# Square-root-$E$ lifetime of a SiN spacer

## Problem

I model a SiN spacer between gate and contact as a dielectric of thickness $d$ = 8 nm in a uniform field $E_{op}$ = 3 MV/cm (2.4 V) at $T$ = 400 K. The assumed model parameters are a relative permittivity $\varepsilon_r$ = 4, which screens the escaping electron, and a zero-field barrier $\phi$ = 1.2 eV. The exercise's stress reading is breakdown after $t_s$ = 1.0 × 10⁵ s at $E_s$ = 6 MV/cm and the same temperature.

I take the current density $J$ as constant in time, and failure as occurring at a field-independent charge fluence $Q_{BD}$. For Poole–Frenkel and for Schottky conduction, I want the lifetime at $E_{op}$ and the highest field that gives $t_L$ = 10 years, counting a year as 3.15576 × 10⁷ s.

## Solution

**Barrier lowering.** With $q$ the elementary charge and $\varepsilon=\varepsilon_r\varepsilon_0$, an electron at distance $x$ from its source, along the field force, has potential energy

$$U(x)=-\frac{C}{x}-qEx .$$

Setting $U'=0$ puts the maximum at $x_m=\sqrt{C/(qE)}$, so the barrier drops by $-U(x_m)=2\sqrt{CqE}$.

For a fixed trap that is singly positive when empty (Poole–Frenkel), $C=q^2/(4\pi\varepsilon)$ and the drop is

$$\Delta=b\sqrt E,\qquad b=\sqrt{\frac{q^3}{\pi\varepsilon}} .$$

At a metal electrode (Schottky), integrating the image force $q^2/[4\pi\varepsilon(2x)^2]$ from $x$ to infinity gives $C=q^2/(16\pi\varepsilon)$, so the drop is $\Delta/2$.

**Lifetimes.** I let filled traps of density $N$ emit at the rate $\nu\exp[-(\phi-\Delta)/k_BT]$. Free electrons drift with mobility $\mu$ and are recaptured after a time $\tau$; I hold $N$, $\nu$, $\mu$ and $\tau$ independent of field. Balancing emission and capture gives the free density $n=N\nu\tau\exp[-(\phi-\Delta)/k_BT]$. With $J=q\mu nE$ and $t_{BD}=Q_{BD}/J$,

$$t_{PF}=\frac{Q_{BD}}{q\mu N\nu\tau}\,\frac1E\exp\!\left[\frac{\phi-b\sqrt E}{k_BT}\right].$$

For electrode-limited emission without return flux, I use Richardson's law with constant $A$, $J=AT^2\exp[-(\phi-\Delta/2)/k_BT]$. The lifetime then has no $1/E$ prefactor:

$$t_S=\frac{Q_{BD}}{AT^2}\exp\!\left[\frac{\phi-\tfrac12 b\sqrt E}{k_BT}\right].$$

Dividing each by its value at $E_s$ cancels $\phi$ and the unknown constants:

$$\frac{t_{PF}}{t_s}=\frac{E_s}{E}\exp\!\left[\frac{\Delta_s-\Delta}{k_BT}\right],\qquad \frac{t_S}{t_s}=\exp\!\left[\frac{\Delta_s-\Delta}{2k_BT}\right].$$

**Numbers.** I find $k_BT$ = 0.0345 eV and $b$ = 0.379 eV (cm/MV)$^{1/2}$. Hence $\Delta_s$ = 0.930 eV and $\Delta_{op}$ = 0.657 eV. Both are below $\phi$, so a barrier remains. At $E_{op}$ the trap's barrier maximum lies at $x_m$ = 1.10 nm, less than $d$. The exponent is $(\Delta_s-\Delta_{op})/k_BT$ = 7.90, which gives

- $t_{PF}$ = 1.0 × 10⁵ s × 2.0 × 2690 = 5.38 × 10⁸ s, or 17.1 years;
- $t_S$ = 1.0 × 10⁵ s × 51.9 = 5.19 × 10⁶ s, or 0.164 years.

**Highest field.** With $u=b\sqrt E/k_BT$, the lifetimes fall monotonically as $t_{PF}\propto u^{-2}e^{-u}$ and $t_S\propto e^{-u/2}$. Setting each equal to $t_L$ gives

$$u_{PF}=2W\!\left(\frac{u_s}{2}\,e^{u_s/2}\sqrt{\frac{t_s}{t_L}}\right),\qquad u_S=u_s-2\ln\frac{t_L}{t_s},$$

where $W$ is the principal Lambert function, defined by $We^W=y$ for argument $y$, and $u_s$ = 27.0 is the stress value. From $E=E_s(u/u_s)^2$ I obtain 3.15 MV/cm (2.52 V) for Poole–Frenkel conduction and 0.972 MV/cm (0.777 V) for Schottky emission.

From the same stress reading, my model spacer therefore meets the 10-year target at 3 MV/cm if Poole–Frenkel current carries the fluence, and misses it if Schottky emission does.

The two lifetime curves cross at the stress reading, 1.0 × 10⁵ s at 6 MV/cm, and spread apart as the field falls, with $t_{PF}$ the higher. I plot them against $E$ at fixed $T$ = 400 K and $\varepsilon_r$ = 4. They reach the 10-year line on opposite sides of $E_{op}$: just above it, at 3.15 MV/cm, for Poole–Frenkel conduction, and far below it, at 0.972 MV/cm, for Schottky emission.

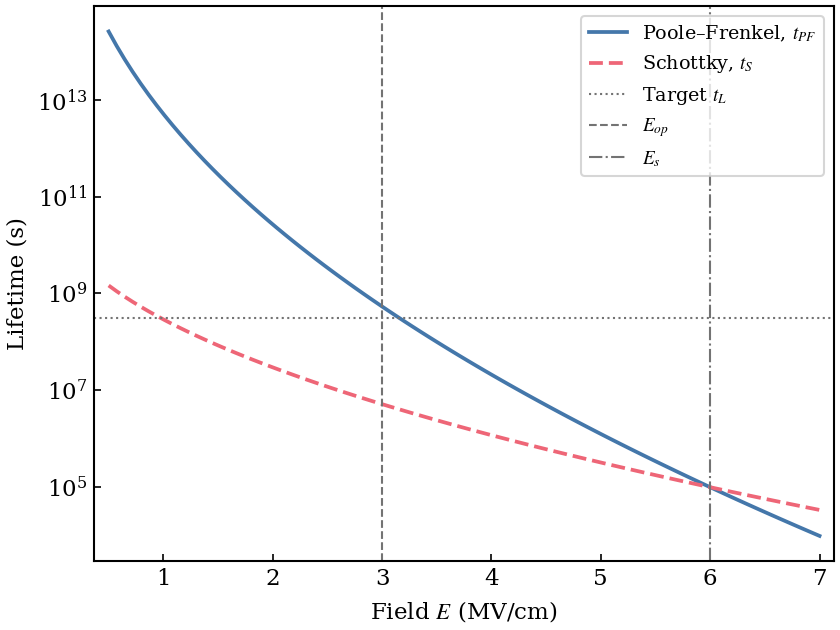

